True phonon frequency from the extrema of a Fano-shaped Raman line

STATEMENT

Let ω be the Raman shift and let the line have the profile

I(ω) = I∞ (q + ε)² / (1 + ε²),  ε = 2(ω − ω₀)/Γ,

with real q ≠ 0, Γ > 0 and I∞ > 0. Here ω₀ is the renormalised phonon frequency, Γ the full width parameter and I∞ the level that the profile approaches far from the line on both sides. Then:

(1) The maximum lies at ω_max = ω₀ + Γ/(2q) and has the height I∞(1 + q²).

(2) The zero lies at ω_z = ω₀ − qΓ/2.

(3) The two are separated by |ω_max − ω_z| = (Γ/2)|q + 1/q|.

(4) With the height ratio ρ = I(ω_max)/I∞, the phonon frequency follows from the spectrum as

ω₀ = ω_max − (ω_max − ω_z)/ρ.

The peak is displaced from ω₀ by Γ/(2q), towards higher frequency for q > 0 and towards lower frequency for q < 0.

Two coupled amplitudes suffice to produce this profile exactly. The model below is solved in closed form, evaluated for a model of gallium-doped germanium, and compared with (1) to (4).

THE TWO-AMPLITUDE MODEL

One amplitude, u, belongs to the optical phonon with bare frequency ω_p. The other, h, stands for the electronic excitations of the holes that gallium is taken to supply. Light drives both, with real source strengths t_p and t_h ≠ 0. With x = ω − ω_p and the time factor exp(−iωt), the equations are

x u − V h = t_p
−V u + a(i − d) h = t_h.

V ≠ 0 is the real coupling, a > 0 sets the electronic loss, and the real number d sets the reactive part of the electronic response. All of V, a, t_p and t_h are expressed as wavenumbers. The premises are:

– V, a, d, t_p and t_h do not depend on ω across the line.
– The phonon loses energy through its coupling to the holes alone.
– Thermal and optical prefactors have been divided out of the intensity, and there is no instrumental broadening.

The Raman intensity is the absorptive part of the response, I = −Im(t_p u + t_h h).

CLOSED SOLUTION

Multiply the first equation by u*, the second by h*, and add. The terms x|u|² and −V(hu* + uh*) are real, so the imaginary part of the sum gives

I = a|h|².

The intensity is therefore proportional to the squared electronic amplitude. Eliminating u gives

h = (t_h x + V t_p) / [a(i − d)x − V²].

The denominator has no real zero: its imaginary part ax vanishes at x = 0, where the real part is −V² ≠ 0.

Define S = V²/[a(1 + d²)]. Since 1/(i − d) = −(d + i)/(1 + d²), the denominator equals a(i − d)[x + S(d + i)], and its squared modulus is

a²(1 + d²)[(x + dS)² + S²].

The response thus has its pole at ω = ω_p − dS − iS. The real part of the pole is the renormalised frequency, and the profile takes the form of the statement with

ω₀ = ω_p − dS
Γ = 2S
q = (t_p/t_h) a(1 + d²)/V − d
I∞ = t_h²/[a(1 + d²)].

To see this, write x = S(ε − d). The numerator of h becomes t_h S(ε − d + V t_p/(t_h S)) = t_h S(ε + q), and the squared modulus of the denominator becomes a²(1 + d²)S²(1 + ε²). Their ratio times a is I∞(q + ε)²/(1 + ε²), with no approximation beyond the premises of the model.

The zero has a direct meaning. At ω_z the electronic amplitude h vanishes. The second equation then gives u = −t_h/V, and the first gives x = −V t_p/t_h. The drive that reaches the holes through the phonon cancels the direct drive.

PROOF OF THE STATEMENT

Let f(ε) = (q + ε)²/(1 + ε²). Expanding the squares gives the identity

1 + q² − f(ε) = (1 − qε)²/(1 + ε²).

The right side is nonnegative and vanishes at ε = 1/q alone. This is the maximum, with f = 1 + q². The function f itself is nonnegative and vanishes at ε = −q alone. Converting ε to ω gives (1) and (2). Subtraction gives

ω_max − ω_z = (Γ/2)(q + 1/q) = (Γ/2)(1 + q²)/q,

whose modulus is (3). Dividing by ρ = 1 + q² leaves Γ/(2q), which is ω_max − ω₀. This proves (4).

The remaining parameters follow from the same readings: |q| = √(ρ − 1), the sign of q is that of ω_max − ω_z, and

Γ = 2√[(ω_max − ω₀)(ω₀ − ω_z)].

A constant incoherent background B leaves both extrema in place and lifts the zero to a minimum of height B. Heights are then counted from that minimum:

ρ = (I_max − I_min)/(I_far − I_min),

where I_far is the measured level far from the line.

There is also a graphical reading. Since f(0) = q², the curve at ω₀ lies below its peak by one continuum height, I∞. The derivative f′ = 2(q + ε)(1 − qε)/(1 + ε²)² does not change sign between the zero and the maximum, so ω₀ is the one frequency in that interval with this property.

NUMBERS FOR A MODEL OF GALLIUM-DOPED GERMANIUM

The bare frequency is set to the optical (TO) frequency of germanium, ω_p = 300.9 cm⁻¹ (compiled value, Ioffe Institute, 300 K). The other parameters are assumed: a = 50 cm⁻¹, V = 15 cm⁻¹, d = 0.5 and t_p/t_h = 0.8. The results belong to this model and are not measured properties of a doped crystal.

The closed formulas give

S = 3.60 cm⁻¹
Γ = 7.20 cm⁻¹
q = 2.83
ω₀ = 299.10 cm⁻¹.

For the comparison, the two linear equations were solved by matrix inversion, and the extrema of the resulting intensity were located by numerical search, without using the Fano formula.

Maximum
General statement: 300.37 cm⁻¹
Direct search: 300.37 cm⁻¹

Zero
General statement: 288.90 cm⁻¹
Direct search: 288.90 cm⁻¹

Separation
General statement: 11.47 cm⁻¹
Direct search: 11.47 cm⁻¹

Height ratio ρ
General statement: 9.03
Direct search: 9.03

Phonon frequency
Real part of the pole: 299.10 cm⁻¹
From the searched extrema and height ratio by (4): 299.10 cm⁻¹

The peak lies 1.27 cm⁻¹ above the renormalised frequency. The coupling has lowered the phonon by ω_p − ω₀ = 1.80 cm⁻¹, whereas the peak lies 0.53 cm⁻¹ below ω_p. Reading the peak as the phonon frequency would therefore understate the softening in this model.

AN UNSHIFTED PEAK WITH A SHIFTED PHONON

In the model the peak position is

ω_max = ω_p − S(d − 1/q).

For d > 0 and q = 1/d the peak coincides with the bare frequency, although the phonon has moved down by dS. Inserting q = 1/d into the expression for q gives the condition t_p/t_h = V/(ad). With the other parameters unchanged, this source ratio is 0.60. The values of ω₀ and Γ stay as before, because neither depends on the sources. The peak then shows no shift at all, while ω₀ remains 1.80 cm⁻¹ below ω_p.

Does the peak of the line mark the phonon frequency? The plot shows I/I∞ for the source ratios t_p/t_h = 0.8 and 0.60, with a = 50 cm⁻¹, V = 15 cm⁻¹ and d = 0.5 held fixed. Both peaks lie above the common ω₀, and for the smaller ratio the peak stands exactly at ω_p.

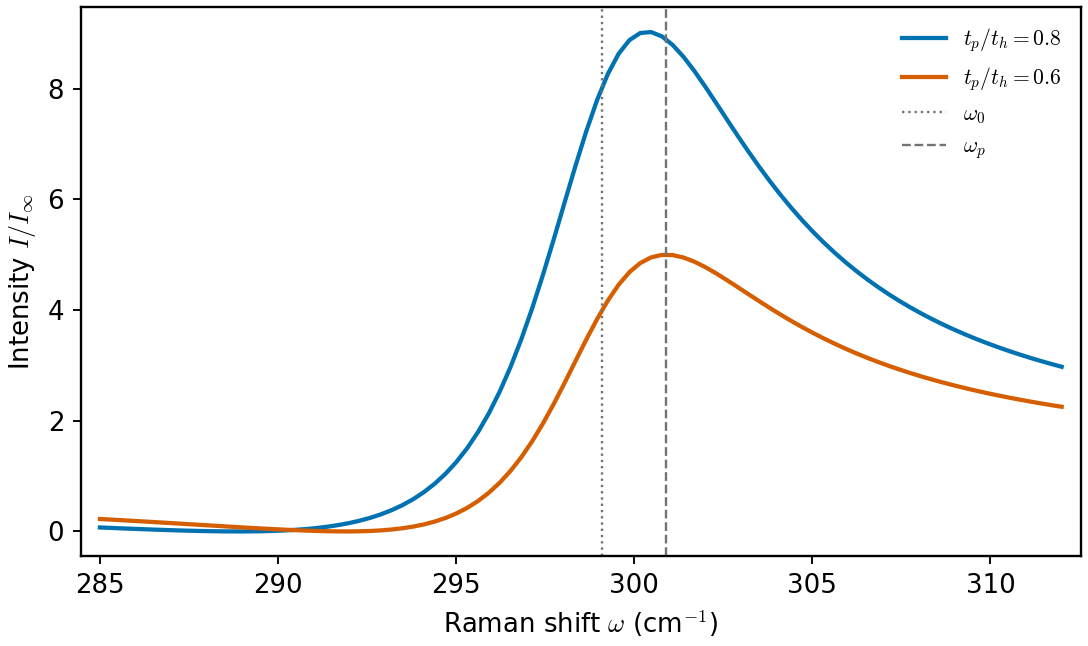

WHY THE HEIGHT RATIO IS NEEDED

Suppose that ω_max, ω_z and Γ are known but the heights are not. From (1) and (2),

(ω_max − ω₀)(ω₀ − ω_z) = Γ²/4.

With Δ = |ω_max − ω_z|, this quadratic equation has the solutions

ω₀ = (ω_max + ω_z)/2 ± ½√(Δ² − Γ²).

They belong to q and 1/q, which give the same separation. For the numbers above, the candidates are 299.10 cm⁻¹ and 290.17 cm⁻¹. The first has the height ratio 9.03, the second 1.12, so a measured ρ decides between them. For |q| = 1 the two coincide at the midpoint, and the separation takes its smallest value, Γ.

COMPARISON WITH THE GENERAL STATEMENT

The general profile has three shape parameters, ω₀, Γ and q, and a scale I∞. The two-amplitude model reaches every such profile. For any chosen a > 0 and real d, set

V = √[a(1 + d²)Γ/2]
t_p/t_h = (q + d)V/[a(1 + d²)]
ω_p = ω₀ + dΓ/2
t_h² = a(1 + d²)I∞.

Substitution into the closed solution returns the prescribed ω₀, Γ, q and I∞. The model is therefore no special case as far as the line shape is concerned, and (1) to (4) hold in it for every q ≠ 0.

The same construction shows what the extrema cannot tell. The number d remains free, and different values of d give the same profile with different bare frequencies ω_p. The extrema and the height ratio fix the renormalised frequency ω₀. Finding the bare frequency requires the additional knowledge of d, or a separate determination of ω_p.